# Nearly collinear residuals: why does my mixing history turn unstable, and what does a ridge do to it?

**Question.** I run the self-consistency loop of a ferromagnetic metal electrode in a memory stack. Convergence is slow, and successive residual differences are nearly parallel. My mixer finds its coefficients by least squares from the matrix $\Delta F^T\Delta F$. I have been told three things: that forming this matrix squares the condition number, that large coefficients amplify the noise in the residuals, and that adding $w_0^2$ to the diagonal cures both. Can someone derive these statements, preferably in two ways, and say exactly what the ridge multiplies?

---

**Answer.**

## Conventions and result

Let $F_0,\dots,F_m$ be the stored residuals (output density minus input density), real vectors with $N>m$ components. The current one is $F_m\neq 0$. Write $A=\Delta F$ for the matrix with columns $F_{j+1}-F_j$, $j=0,\dots,m-1$, and assume that these columns are linearly independent. The mixer minimises $\|F_m-A\gamma\|$ and forms

$$\bar F=F_m-A\gamma=\sum_{i=0}^m c_iF_i,\qquad c_0=\gamma_0,\quad c_j=\gamma_j-\gamma_{j-1}\ (0<j<m),\quad c_m=1-\gamma_{m-1},$$

so that $\sum_i c_i=1$. Norms are Euclidean for vectors and spectral for matrices. The condition number $\kappa(A)$ is the largest value of $\|Ax\|$ over unit vectors $x$ divided by the smallest. Put $G=A^TA$, $\kappa=\kappa(A)$, and, for $\gamma\ne0$,

$$\rho=\frac{\|\bar F\|}{\|A\|\,\|\gamma\|},\qquad \phi=\frac{\|F_m\|}{\|A\|\,\|\gamma\|}.$$

Here $\rho$ is the relative residual of the fit. Let $u$ be the unit roundoff and $\eta=Cu$, where $C$ depends on $N$ and $m$ alone. To first order in $\eta$:

1. $\kappa(G)=\kappa^2$.
2. The relative error of $\gamma$ is at most $\eta\,\kappa^2(1+\phi)$ from the normal equations and at most $\eta\,[\kappa(1+\phi)+\kappa^2\rho]$ from Householder QR.
3. If each stored residual has an error of norm at most $\delta$, the error of $\bar F$ for the coefficients in use is at most $\delta\sum_i|c_i|$.
4. Minimising $\|F_m-A\gamma\|^2+w_0^2\|\gamma\|^2$ multiplies each singular component of $\gamma$ by $\sigma_i^2/(\sigma_i^2+w_0^2)$.

The ridge factor in item 4 acts on the coefficients $\gamma$, not on $\bar F$.

Item 2 uses two rounding-error models.

- **QR.** By the backward-stability theorem for Householder QR, the computed $\gamma$ solves exactly a least-squares problem with data $A+E$, $F_m+e$, where $\|E\|\le\eta\|A\|$ and $\|e\|\le\eta\|F_m\|$.
- **Normal equations.** A computed inner product $x^Ty$ has an error of at most a multiple of $u\|x\|\|y\|$, and Cholesky factorisation adds a backward error of at most a multiple of $u\|G\|$. The computed $\gamma$ therefore solves $(G+\delta G)\hat\gamma=A^TF_m+\delta g$ with $\|\delta G\|\le\eta\|A\|^2$ and $\|\delta g\|\le\eta\|A\|\|F_m\|$.

## Derivation 1: singular value decomposition

Write $A=\sum_i\sigma_i\,p_iv_i^T$ with orthonormal $p_i$, orthonormal $v_i$ and $\sigma_1\ge\dots\ge\sigma_m>0$.

**Squared condition number.** For a unit vector $x$, $\|Ax\|^2=\sum_i\sigma_i^2(v_i^Tx)^2$ is a weighted mean of the $\sigma_i^2$. Its extremes are $\sigma_1^2$ and $\sigma_m^2$, so $\kappa=\sigma_1/\sigma_m$. Since $G=\sum_i\sigma_i^2v_iv_i^T$, the same argument gives $\kappa(G)=\sigma_1^2/\sigma_m^2=\kappa^2$.

**Normal equations.** Subtracting $G\gamma=A^TF_m$ from the perturbed system gives, to first order, $\delta\gamma=G^{-1}(\delta g-\delta G\,\gamma)$. With $\|G^{-1}\|=1/\sigma_m^2$,

$$\frac{\|\delta\gamma\|}{\|\gamma\|}\le\frac{\eta\sigma_1\|F_m\|+\eta\sigma_1^2\|\gamma\|}{\sigma_m^2\|\gamma\|}=\eta\,\kappa^2(1+\phi).$$

The square is reached within this error model: for $\gamma$ along $v_m$, $\delta g=0$ and $\delta G=-\eta\sigma_1^2v_mv_m^T$, the relative change is $\eta\kappa^2$.

**QR.** Complete the $p_i$ to an orthonormal basis of the residual space. In the bases $p$ and $v$, with $\Sigma=\mathrm{diag}(\sigma_i)$,

$$A\to\begin{pmatrix}\Sigma\\0\end{pmatrix},\quad F_m\to\begin{pmatrix}b\\b_\perp\end{pmatrix},\quad E\to\begin{pmatrix}E_1\\E_2\end{pmatrix},\quad e\to\begin{pmatrix}e_1\\e_2\end{pmatrix},\quad \gamma\to y=\Sigma^{-1}b.$$

The unperturbed residual is $(0,b_\perp)$, so $\|b_\perp\|=\|\bar F\|$. The perturbed problem minimises

$$\|(\Sigma+E_1)(y+\delta y)-b-e_1\|^2+\|E_2(y+\delta y)-b_\perp-e_2\|^2 .$$

Setting the gradient to zero and keeping first-order terms gives $\Sigma(\Sigma\,\delta y+E_1y-e_1)-E_2^Tb_\perp=0$, hence

$$\delta y=\Sigma^{-1}(e_1-E_1y)+\Sigma^{-2}E_2^Tb_\perp .$$

Taking norms and inserting the bounds on $E$ and $e$,

$$\frac{\|\delta\gamma\|}{\|\gamma\|}\le\eta\left[\kappa(1+\phi)+\kappa^2\rho\right].$$

The last term is reached by $E=\eta\sigma_1\,\bar F v_m^T/\|\bar F\|$ with $e=0$, when $\bar F\neq0$. QR thus keeps a $\kappa^2$ term, weighted by the misfit.

**Noise.** Let the stored residuals be $F_i=F_i^{(0)}+\epsilon_i$ with $\|\epsilon_i\|\le\delta$. For the coefficients in use, however they were found,

$$\Big\|\sum_ic_iF_i-\sum_ic_iF_i^{(0)}\Big\|=\Big\|\sum_ic_i\epsilon_i\Big\|\le\sum_i|c_i|\,\|\epsilon_i\|\le\delta\sum_i|c_i|$$

by the triangle inequality.

**Ridge.** With $y_i=v_i^T\gamma$ and $b_i=p_i^TF_m$ the objective separates into parabolas:

$$\|F_m-A\gamma\|^2+w_0^2\|\gamma\|^2=\|b_\perp\|^2+\sum_i\left[(\sigma_iy_i-b_i)^2+w_0^2y_i^2\right].$$

Each is minimal at

$$y_i=\frac{\sigma_ib_i}{\sigma_i^2+w_0^2}=\frac{\sigma_i^2}{\sigma_i^2+w_0^2}\;\frac{b_i}{\sigma_i},$$

and $b_i/\sigma_i$ is the value without the ridge. The component of $\bar F$ along $p_i$, zero without the ridge, becomes $b_iw_0^2/(\sigma_i^2+w_0^2)$.

## Derivation 2: extremal stretches, orthogonality and stationarity

This route uses no singular value decomposition. Let $M$ and $\mu$ be the largest and smallest values of $\|Ax\|$ over unit vectors, so $\kappa=M/\mu$ and $\|A\|=M$.

**Squared condition number.** For unit $x$ and $y$, $y^TGx=(Ay)^T(Ax)\le M^2$. The maximum over $y$ is $\|Gx\|$, so $\|Gx\|\le M^2$. Equality holds at the $x$ that maximises $\|Ax\|$, because there $\|Gx\|\ge x^TGx=M^2$. From below, $\|Gx\|\ge x^TGx=\|Ax\|^2\ge\mu^2$. At the minimiser $x_*$ of $\|Ax\|^2$ on the unit sphere, the Lagrange condition reads $Gx_*=\lambda x_*$ with $\lambda=\|Ax_*\|^2=\mu^2$, so this bound is reached too. Hence $\kappa(G)=M^2/\mu^2=\kappa^2$.

**QR.** Factor $A=QR$ with $Q^TQ=1$ and $R$ upper triangular. Since $\|Rx\|=\|Ax\|$, we have $\|R^{-1}\|=1/\mu$. The fit is defined by the orthogonality $A^T\bar F=0$. With perturbed data it reads $(A+E)^T(\bar F+\delta\bar F)=0$, where to first order $\delta\bar F=e-E\gamma-A\,\delta\gamma$. The first-order part is

$$E^T\bar F+A^T(e-E\gamma)-R^TR\,\delta\gamma=0,$$

which gives

$$\delta\gamma=R^{-1}Q^T(e-E\gamma)+R^{-1}R^{-T}E^T\bar F .$$

The first term has norm at most $(\|e\|+\|E\|\|\gamma\|)/\mu$, the second at most $\|E\|\|\bar F\|/\mu^2$. Division by $\|\gamma\|$ gives $\eta[\kappa(1+\phi)+\kappa^2\rho]$.

**Normal equations.** Here $R^TR\,\delta\gamma=\delta g-\delta G\,\gamma$. Both triangular factors must be inverted against the full error, so $\|\delta\gamma\|\le(\|\delta g\|+\|\delta G\|\|\gamma\|)/\mu^2$. This is $\eta\kappa^2(1+\phi)$ after division by $\|\gamma\|$. In the QR formula $e-E\gamma$ meets a single inverse factor, and only the term $E^T\bar F$ meets two.

**Noise.** Square the error and use the Cauchy–Schwarz inequality $|\epsilon_i^T\epsilon_j|\le\delta^2$:

$$\Big\|\sum_ic_i\epsilon_i\Big\|^2=\sum_{ij}c_ic_j\,\epsilon_i^T\epsilon_j\le\delta^2\Big(\sum_i|c_i|\Big)^2 .$$

Equality holds for $\epsilon_i=\delta\,\mathrm{sign}(c_i)\,\hat e$ with one common unit vector $\hat e$, so the bound cannot be lowered without further knowledge of the noise.

**Ridge.** Let $\gamma$ be the solution without the ridge and $\gamma_w$ the one with it. Stationarity of the two objectives gives

$$G\gamma=A^TF_m,\qquad (G+w_0^2)\gamma_w=A^TF_m .$$

Both are minima, because $G$ and $G+w_0^2$ are positive definite. Eliminate $A^TF_m$ and project on an eigenvector, $Gv_i=\sigma_i^2v_i$:

$$(\sigma_i^2+w_0^2)\,v_i^T\gamma_w=\sigma_i^2\,v_i^T\gamma .$$

This is the filter factor again.

## What the ridge buys

The ridge matrix has condition number $(\sigma_1^2+w_0^2)/(\sigma_m^2+w_0^2)$. The ridge also limits the noise. Since $(\sigma-w_0)^2\ge0$, $\sigma/(\sigma^2+w_0^2)\le1/(2w_0)$, so $\|\gamma_w\|\le\|F_m\|/(2w_0)$. From the definition of the $c_i$,

$$\sum_i|c_i|\le1+2\sum_j|\gamma_j|\le1+2\sqrt m\,\|\gamma_w\|\le1+\frac{\sqrt m\,\|F_m\|}{w_0}.$$

## Your case: if all modes are slow, the columns are nearly collinear

Suppose the recorded residuals obey $F_{k+1}=TF_k$ with a symmetric $T$ whose eigenvalues $q_i$ lie between 0 and 1. Then $\Delta F_1=T\Delta F_0$, and the angle $\theta$ between these two columns satisfies

$$\sin\theta\le\frac{\|\Delta F_0-\Delta F_1\|}{\|\Delta F_0\|}\le1-q_{\min}.$$

For two columns of lengths $\ell_0,\ell_1$, the trace and determinant of $G$ are $\ell_0^2+\ell_1^2$ and $\ell_0^2\ell_1^2\sin^2\theta$, so

$$\kappa+\frac1\kappa=\frac{\ell_0^2+\ell_1^2}{\ell_0\ell_1\sin\theta}\ge\frac{2}{\sin\theta}\ge\frac{2}{1-q_{\min}}.$$

If all modes are slow, $\kappa$ must be large.

Take a model electrode with three modes. The assumed reduction factors per step are 0.98, 0.95 and 0.90, and the assumed components of $F_0$ are 1.0, 0.5 and 0.2 millielectrons. Three residuals give $m=2$. The noise bound is assumed to be $\delta=$ 0.001 millielectrons and the ridge $w_0=$ 0.002 millielectrons.

The singular values are 0.0519 and 8.34 × 10⁻⁴ millielectrons, so $\kappa=$ 62.3 and $\kappa(G)=$ 3880. The bound on the relative error of $\gamma$ is 4010 $\eta$ for the normal equations and 98.0 $\eta$ for QR. The ridge lowers the condition number of the matrix to 575. Its filter factors are 0.9985 for the large singular value and 0.148 for the small one.

| Quantity | No ridge | With ridge |
|---|---|---|
| $\sum_i\lvert c_i\rvert$ | 1740 | 257 |
| $\lVert\bar F\rVert$ from recorded data (millielectrons) | 0.277 | 0.517 |
| noise bound $\delta\sum_i\lvert c_i\rvert$ (millielectrons) | 1.74 | 0.257 |
| sum of the two (millielectrons) | 2.02 | 0.774 |

By the triangle inequality, the last line bounds the norm of the noise-free combination $\sum_ic_iF_i^{(0)}$. The current residual has norm 1.07 millielectrons. Without the ridge the noise bound alone exceeds it, so a reduction is not guaranteed. With the ridge the recorded $\|\bar F\|$ is larger, yet the full bound lies below the current residual. QR without a ridge would not change the first column, since that column already uses the exact least-squares coefficients.

The bound on the norm of the noise-free combination is plotted against $w_0$, together with its two parts, the recorded $\|\bar F\|$ and the noise bound $\delta\sum_i|c_i|$, for the same three modes and $\delta=$ 0.001 millielectrons. As the ridge grows, the noise bound falls while the recorded $\|\bar F\|$ rises, so their sum drops below the norm of the current residual, passes through a shallow minimum and then rises again.

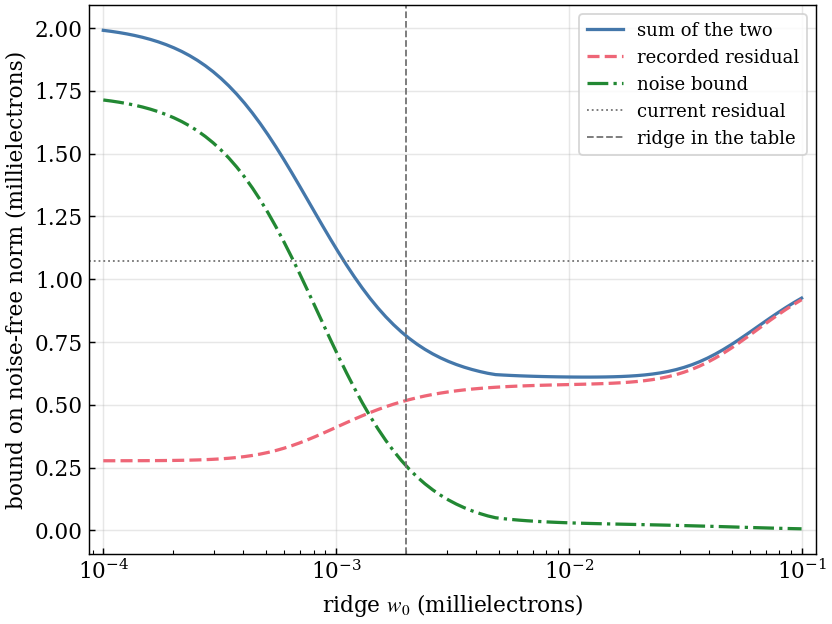

## What each route assumes

**Both routes** assume real data, the Euclidean norm, linearly independent columns, $\gamma\neq0$ for relative errors, and perturbations small enough for first-order expansion. Both take the two rounding-error models as premises. The noise bound needs $\|\epsilon_i\|\le\delta$ and no statistics.

**Derivation 1** assumes the existence of the singular value decomposition. In return it shows which perturbations reach the $\kappa^2$ terms and what the ridge leaves in $\bar F$.

**Derivation 2** assumes that a continuous function attains its extremes on the unit sphere, that a QR factorisation exists, and, for the ridge alone, that the symmetric matrix $G$ has an orthonormal eigenbasis. It works from the orthogonality of the fit and never diagonalises $A$.

The linear recursion $F_{k+1}=TF_k$ enters the last example and neither derivation.